Mass and relaxation-time anisotropy of n-AlAs X valleys from impurity-limited mobilities

The data

Take a strained bulk-like layer of n-AlAs in which all electrons occupy one X valley. The valley is modelled as a parabolic ellipsoid with mass m_l along its axis and m_t across it. Ionized impurities are taken to be the sole scatterers. The following readings were made up for this exercise and rounded as data are; the uncertainties are relative standard uncertainties, independent of each other.

• Mobility across the valley axis: μ_t = 6070 cm²/(V s), ±0.5 %
• Mobility along the valley axis: μ_l = 4500 cm²/(V s), ±0.5 %
• Cyclotron resonance, magnetic field along the valley axis: B = 7.15 T at frequency f = 10¹² Hz. B is the field at which the cyclotron frequency equals f; its uncertainty is ±1 %, and that of f is set to zero.

Wanted are m_t, m_l and the mean relaxation times τ_t and τ_l.

Step 1. One relaxation time per axis

Let a force F act along principal axis i. The deviation from the equilibrium distribution f₀ is taken as

f₁ = F τᵢ(E) vᵢ (−∂f₀/∂E).

Scattering is elastic, with a symmetric rate W(k,k′). Multiply the steady Boltzmann equation by vᵢ and integrate over one energy surface. Exchanging k and k′ in half of the collision term gives

1/τᵢ = ∬ W (vᵢ − vᵢ′)² / (2 ∫ vᵢ²).

This moment condition defines τᵢ here. The integrals run over states on the surface.

Step 2. From ellipsoid to sphere

Define γ = m_l/m_t, g = γ − 1 and κ = √(2m_tE)/ħ. Write k_t = κp_t for each transverse component and k_l = κ√γ p_l. The energy surface becomes the unit sphere |p| = 1 with uniform density of states, and vᵢ is proportional to pᵢ.

Two points p and p′ are joined by a chord of length δ. Let x be the cosine of the angle between chord and valley axis. The wavevector transfer q obeys

q² = κ²δ²a, with a = 1 + gx².

For a screened Coulomb potential in the Born approximation, W ∝ 1/(q² + q_s)², where q_s denotes the square of the inverse screening length. Set β = q_s/κ². For fixed p, the area element of p′ is δ dδ times an azimuth element. Rotating a pair of points together leaves the measure unchanged, so chord directions are uniformly distributed and x is uniform between 0 and 1 by symmetry.

The squared change of pᵢ supplies another δ². The integral over chord length is therefore

∫₀² δ³ dδ/(aδ² + β)² = H/(2a²), H = ln(1 + 4a/β) + 1/(1 + 4a/β) − 1.

In the small-angle limit β → 0, H divided by ln(4/β) tends to 1 for every direction. The logarithm then cancels from the ratio of the two rates.

Step 3. The anisotropy formula

The squared chord component is δ²x² along the axis and, on average, δ²(1 − x²)/2 along each transverse direction. Define

A = arctan(√g)/√g
I₀ = ∫₀¹ dx/(1 + gx²)² = (A + 1/γ)/2
I₂ = ∫₀¹ x² dx/(1 + gx²)² = (A − 1/γ)/(2g).

The rates satisfy 1/τ_l ∝ I₂ and 1/τ_t ∝ (I₀ − I₂)/2, with the same prefactor. Hence

τ_l/τ_t = (I₀ − I₂)/(2I₂).

This ratio does not depend on energy, and both axes have the same energy weights in the mobility. It therefore also holds for the mean times in μᵢ = eτᵢ/mᵢ, which τ_l and τ_t denote from here on.

Step 4. What the mobility ratio can tell

The measured quantity is K = μ_t/μ_l = γτ_t/τ_l. Inserting the integrals gives

K = 2(γA − 1)/[(γ − 2)A + 1].

To see whether K fixes γ, substitute y² = γx²/(1 + gx²). This turns K into

K = 2⟨y²⟩/(1 − ⟨y²⟩),

where the average over 0 < y < 1 has weight 1/√(1 − ηy²) and η = 1 − 1/γ. As γ grows, so does η, and the weight shifts toward larger y. Thus K rises steadily with γ. At γ = 1 the weight is uniform, ⟨y²⟩ = 1/3 and K = 1. For γ → ∞, ⟨y²⟩ → 1/2 and K → 2.

A reading between 1 and 2 therefore gives one value γ > 1. A reading above 2 contradicts the model in this limit.

Step 5. Inversion

With the field along the valley axis, both masses in the orbit plane are m_t. The resonance gives

m_t = eB/(2πf) = 0.200 mₑ.

The mobilities give K = 1.349. Solving the equation of Step 4 numerically yields

γ = 5.53
m_l = γm_t = 1.11 mₑ
τ_l/τ_t = γ/K = 4.10
τ_t = m_tμ_t/e = 0.691 ps
τ_l = m_lμ_l/e = 2.83 ps.

The heavy direction has the longer relaxation time. This offsets much of the mass anisotropy: a mass ratio of 5.53 appears as a mobility ratio of 1.35.

Step 6. How data errors carry through

Let s = d ln K/d ln γ. With A′ = dA/dγ = (1/γ − A)/(2g), differentiation gives

s = γ{(A + γA′)/(γA − 1) − [A + (γ − 2)A′]/[(γ − 2)A + 1]}.

Here s = 0.146, so a small relative error in K is multiplied by 1/s = 6.86 on its way to γ.

Write u(z) for the relative standard uncertainty of z. To first order in independent errors,

u(K)² = u(μ_t)² + u(μ_l)²
u(γ) = u(K)/s
u(m_l)² = u(γ)² + u(B)²
u(τ_t)² = u(B)² + u(μ_t)².

For τ_l the errors are correlated, because μ_l enters both directly and through γ. Combining logarithmic differentials before squaring gives

d ln τ_l = d ln B + (1/s) d ln μ_t + (1 − 1/s) d ln μ_l.

The squared uncertainty of τ_l is the sum of the squares of these three terms. For the ratio, u(τ_l/τ_t) = (1/s − 1)u(K).

Numerically:

• u(K) = 0.71 %
• u(γ) = 4.8 %
• u(m_t) = 1 %
• u(m_l) = 5.0 %
• u(τ_t) = 1.1 %
• u(τ_l) = 4.6 %
• u(τ_l/τ_t) = 4.1 %

As a check without linearization, solving again at K(1 − u(K)) and K(1 + u(K)) gives γ = 5.27 and γ = 5.81.

A scale error common to both mobilities cancels from K and leaves γ and m_l unchanged. In τ_l the two mobility coefficients add to 1, so this error passes through unamplified. To determine γ within 2 %, K must be known within about 0.29 %.

Step 7. A bias from finite screening

The inversion used β → 0. At finite β, the factor H stays inside the integrals over x. Since H grows with a, it gives extra weight to large x when γ > 1 and raises K.

For an assumed β = 0.001, taken equal for all carriers, a valley with the inferred γ would show K = 1.462. The small-angle formula would read that value as γ = 10.0. The same factor 1/s that amplifies random errors makes the inferred mass ratio sensitive to this bias. The values in Step 5 therefore belong to the small-angle model and to the made-up readings.

How far does finite screening shift the mass ratio read from a given mobility ratio? The plot shows K against γ in the small-angle limit and at fixed β = 0.001. The horizontal line at K = 1.462 meets the finite-β curve at γ = 5.53, but the small-angle curve only at γ = 10.0.

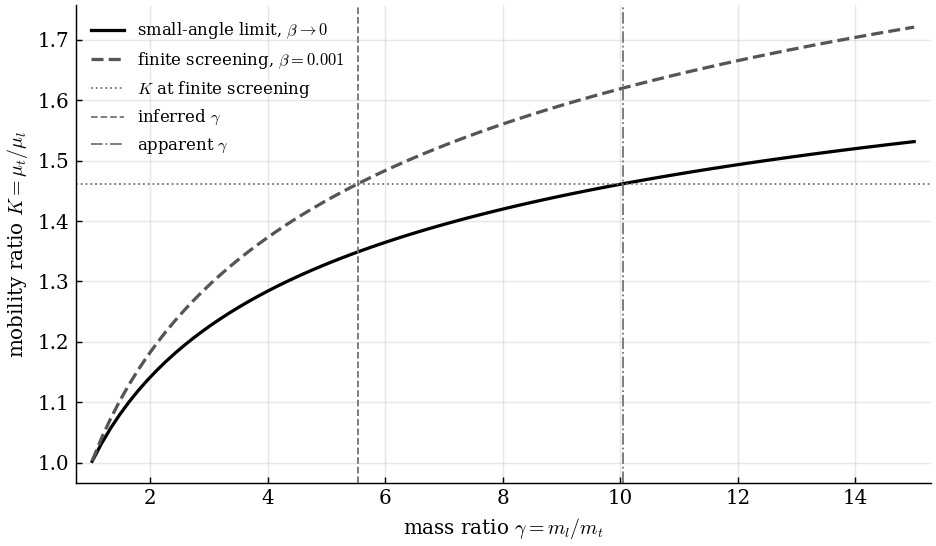

